## Helmholtz–Lagrange invariant and analyser transmission

An electron spectrometer is treated as a lens that carries photoelectrons from the sample to the entrance slit of an energy analyser. The aim is to find how the recorded intensity depends on kinetic energy and pass energy when the analyser, and not the lens or the source, limits the accepted phase space.

### Premises and conventions

1. Electrons are non-relativistic, independent of one another, and move in static electric fields without magnetic fields or collisions.
2. Plane 1 lies just outside the sample surface and plane 2 is the entrance slit. Each is an equipotential. Kinetic energies there are $E$ and $E'$.
3. The lens is set to a nominal energy $E_0$: an electron with $E=E_0$ arrives with $E'=E_p$, the pass energy. Hence $E'=E-E_0+E_p$.
4. The analyser potentials, measured from the slit plane, are proportional to $E_p$. The slits and the detector aperture are fixed.
5. Every trajectory that the analyser accepts, traced back through the lens, starts on the sample. Over all these starting points and directions the emission has the same spectral radiance $N(E)$, defined by

$$d\dot n = N(E)\cos\theta\,dA\,d\Omega\,dE ,$$

where $\dot n$ is the number of electrons per unit time and $\theta$ is measured from the plane's normal.

6. Each transmitted electron is counted with the same probability, which is absorbed in a constant factor.

### From Liouville's theorem to the conserved étendue

Let $z$ be the normal to a plane. Liouville's theorem conserves $dx\,dy\,dz\,dp_x\,dp_y\,dp_z$ along the motion. Electrons that cross the plane during $dt$ occupy a depth $dz=v_z\,dt$. At fixed position and transverse momentum, Hamilton's equation $v_z=\partial H/\partial p_z$ gives $v_z\,dp_z=dH$. Therefore

$$dz\,dp_z=dt\,dH .$$

Consider now the map from $(x,y,p_x,p_y,t,H)$ at plane 1 to the same variables at plane 2. The fields are static, so $H$ is unchanged, and the arrival time is the starting time plus a flight time that does not depend on the starting time. The final transverse variables do not depend on the starting time either. The Jacobian determinant thus reduces to that of the transverse variables at fixed $H$, and

$$dx\,dy\,dp_x\,dp_y=\text{constant}. \tag{1}$$

With $p_x=p\sin\theta\cos\varphi$ and $p_y=p\sin\theta\sin\varphi$, the momentum element at fixed $p$ is

$$dp_x\,dp_y=p^2\sin\theta\cos\theta\,d\theta\,d\varphi=p^2\cos\theta\,d\Omega .$$

Since $p^2=2mE$ at plane 1, and correspondingly at plane 2, equation (1) becomes

$$E\cos\theta_1\,dA_1\,d\Omega_1=E'\cos\theta_2\,dA_2\,d\Omega_2 . \tag{2}$$

For small angles to the axis this is the conservation of energy times area times solid angle.

### Linear and angular magnification

Let the lens be rotationally symmetric, and let it image plane 1 onto plane 2. To first order in distance and angle from the axis, the two transverse directions decouple and follow the same linear map,

$$\begin{pmatrix}x_2\\p_{x2}\end{pmatrix}=\begin{pmatrix}M&0\\C&D\end{pmatrix}\begin{pmatrix}x_1\\p_{x1}\end{pmatrix}.$$

The upper right element vanishes because all rays from one object point meet in one image point. By (1) the determinant of the four-dimensional map, which is the square of the determinant of this matrix, equals 1. The matrix determinant is therefore $+1$ or $-1$. Followed from plane 1 towards plane 2, it starts at $+1$ for the identity and changes continuously, so it remains $+1$. This gives $MD=1$.

The small angle to the axis is $\alpha=p_x/p$. A ray from the axial object point has $p_{x2}=Dp_{x1}$, and its angular magnification is

$$M_\alpha=\frac{\alpha_2}{\alpha_1}=D\,\frac{p_1}{p_2}=\frac1M\sqrt{\frac{E}{E'}} .$$

For electrons at the nominal energy, $E=E_{\rm kin}$ and $E'=E_p$, so

$$\boxed{M M_\alpha=\sqrt{\frac{E_{\rm kin}}{E_p}}} \tag{3}$$

Both magnifications run from sample to slit. Equation (3) is the Helmholtz–Lagrange invariant.

A thin retarding lens gives a concrete case. Place it at distance $L_1$ behind the sample and $L_2$ before the slit, with momentum $p_1$ before it and $p_2$ after it. In a field-free drift, $x$ grows by $L\,p_x/p$; at the lens, $p_x$ changes by $-kx$. The imaging condition is $k=p_1/L_1+p_2/L_2$. Multiplication of the three matrices then yields

$$M=-\frac{L_2p_1}{L_1p_2},\qquad M_\alpha=-\frac{L_1}{L_2},$$

whose product is $p_1/p_2$, in agreement with (3).

### Radiance at the slit

The same electrons cross both planes, in equal time intervals and, because $E'-E$ is fixed by the potentials, in equal energy intervals. If $N_2$ is the radiance at the slit, then

$$N_2\cos\theta_2\,dA_2\,d\Omega_2=N(E)\cos\theta_1\,dA_1\,d\Omega_1 .$$

Division by (2) gives

$$N_2=N(E)\,\frac{E'}{E}. \tag{4}$$

This relation contains no magnification. A change of lens magnification leaves the radiance at the slit unchanged as long as premise 5 holds.

### What the analyser accepts

Write the potential energy inside the analyser as $E_p f(\mathbf r)$, with $f=0$ at the slit plane. In the scaled time $s=t\sqrt{E_p/m}$, Newton's equation and the starting speed are

$$\frac{d^2\mathbf r}{ds^2}=-\nabla f,\qquad \left|\frac{d\mathbf r}{ds}\right|^2=2u,\qquad u=\frac{E'}{E_p}.$$

The path is fixed by the entrance point, the entrance direction and $u$. Let $\chi=1$ for transmitted paths and $\chi=0$ for the others. The accepted étendue at the slit,

$$G(u)=\int\chi\,\cos\theta_2\,dA_2\,d\Omega_2 ,$$

then depends on energy through $u$ alone.

The count rate is the integral of $N_2G$ over $E'$. With (4), $E'=uE_p$ and $dE'=E_p\,du$,

$$I(E_0)=E_p^2\int uG(u)\,\frac{N(E)}{E}\,du,\qquad E=E_0+E_p(u-1). \tag{5}$$

If $N(E)/E$ is constant over the transmitted energy window, it leaves the integral, and with $K=\int uG\,du$

$$\boxed{I=K\,N(E_{\rm kin})\,\frac{E_p^2}{E_{\rm kin}}} \tag{6}$$

where $E_{\rm kin}=E_0$.

The two powers of $E_p$ have separate origins. Take $G=g$ for $|u-1|<\delta/2$ and zero elsewhere, for which $K=g\delta$. Then

$$I=N(E_{\rm kin})\left(g\frac{E_p}{E_{\rm kin}}\right)(\delta E_p).$$

The first bracket is the accepted étendue referred back to the sample by (2), at the nominal energy. The second is the width of the energy window.

### The two scan modes

At fixed pass energy, (6) gives $I\propto N(E_{\rm kin})/E_{\rm kin}$ along the scan. At fixed retard ratio $\rho=E_0/E_p>1$, the pass energy follows the scan, and

$$I=\frac{K}{\rho^2}\,N(E_{\rm kin})\,E_{\rm kin}.$$

For line areas the assumption about the window can be dropped. Let the scan cover every $E_0$ at which the line contributes, and define the area as $S=\int I\,dE_0$.

**Fixed pass energy.** For each $u$, (5) gives $dE_0=dE$. Exchanging the order of integration yields

$$S_{\rm pass}=K E_p^2\int\frac{N(E)}{E}\,dE .$$

**Fixed retard ratio.** Now $E=E_0\,c(u)$ with $c(u)=1+(u-1)/\rho$, so $E_0=E/c$ and $dE_0=dE/c$. The factor $E_p^2=E_0^2/\rho^2$ becomes $E^2/(\rho^2c^2)$, and

$$S_{\rm ratio}=\frac{K_\rho}{\rho^2}\int N(E)\,E\,dE,\qquad K_\rho=\int\frac{uG(u)}{c(u)^3}\,du .$$

For a sharp line $N(E)=J\,\delta(E-E_\ell)$, where $\delta(\cdot)$ is the Dirac function and $J$ the line's radiance integrated over energy, these become

$$S_{\rm pass}=K J\,\frac{E_p^2}{E_\ell},\qquad S_{\rm ratio}=\frac{K_\rho}{\rho^2}\,J E_\ell . \tag{7}$$

The constants $K$ and $K_\rho$ cancel when two lines are compared within one mode. For lines $a$ and $b$,

$$\left(\frac{S_a}{S_b}\right)_{\rm pass}=\frac{J_a}{J_b}\frac{E_b}{E_a},\qquad \left(\frac{S_a}{S_b}\right)_{\rm ratio}=\frac{J_a}{J_b}\frac{E_a}{E_b}. \tag{8}$$

Their product is $(J_a/J_b)^2$. Under the stated premises, the geometric mean of the two measured ratios is therefore the emitted ratio.

### Illustration: Cu 2p and Cu 3p with Al Kα

Each level is modelled by one sharp line. The photon energy is assumed to be 1490 eV, and the binding energies, counted from the Fermi level, are assumed to be 930 eV for 2p and 75 eV for 3p. The surface is Cu(100), with the compiled work function $\phi=$ 4.73 eV (Patra 2017). Just outside the surface, energy conservation gives

$$E_\ell=h\nu-E_B-\phi .$$

The fixed pass energy is 50 eV, and the fixed retard ratio is 10. Equation (7) supplies the following factors.

| Line | $E_\ell$ (eV) | $E_p^2/E_\ell$ at fixed pass energy (eV) | $E_\ell/\rho^2$ at fixed retard ratio (eV) |
|---|---:|---:|---:|
| 2p | 555.3 | 4.50 | 5.55 |
| 3p | 1410 | 1.77 | 14.1 |

Let the emitted ratio $J_{2p}/J_{3p}$ be assumed to be 8. Equation (8) then gives the recorded area ratios:

- At fixed pass energy, $S_{2p}/S_{3p}=$ 20.3.
- At fixed retard ratio, $S_{2p}/S_{3p}=$ 3.15.

The first exceeds the emitted ratio and the second falls below it. They differ by the factor $(E_{3p}/E_{2p})^2=$ 6.45, which does not depend on the assumed emitted ratio. Their geometric mean is 8.00, the emitted ratio put in.

Line kinetic energy $E_\ell$ is varied in the plot of the two energy factors from (7), $E_p^2/E_\ell$ at a fixed pass energy of 50 eV and $E_\ell/\rho^2$ at a fixed retard ratio of 10. The curves cross at $E_\ell=\rho E_p=$ 500 eV, where both modes use the same pass energy. Both copper lines lie above this crossing, and from 2p to 3p the factor falls at fixed pass energy but rises at fixed retard ratio.

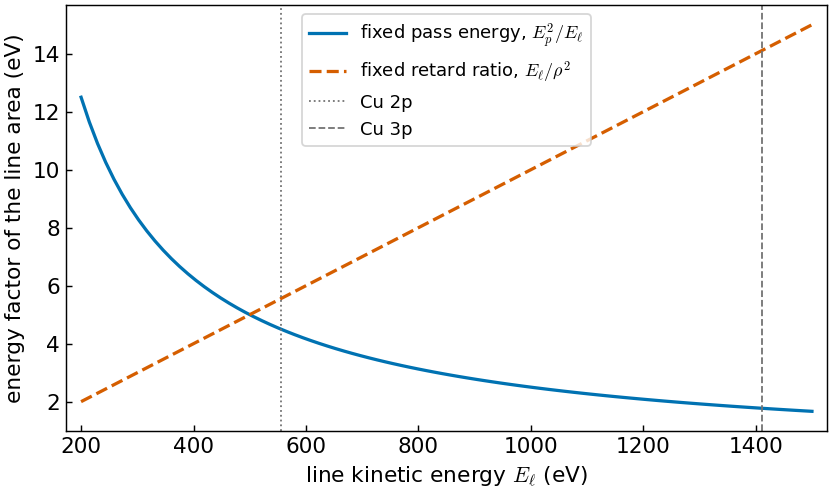

Equation (3) shows the origin of the change at fixed pass energy. Assume that the lens keeps $|M|=$ 2 for both lines and that the analyser accepts a half-angle of 0.05 rad at the slit. The accepted half-angle at the sample is the slit value divided by $|M_\alpha|$: 0.0300 rad for 2p and 0.0188 rad for 3p. The accepted sample area is the same for both lines, and the squared ratio of these angles is 2.54, equal to $E_{3p}/E_{2p}$. This is the factor by which the fixed-pass-energy scan raises the 2p to 3p area ratio above the emitted one.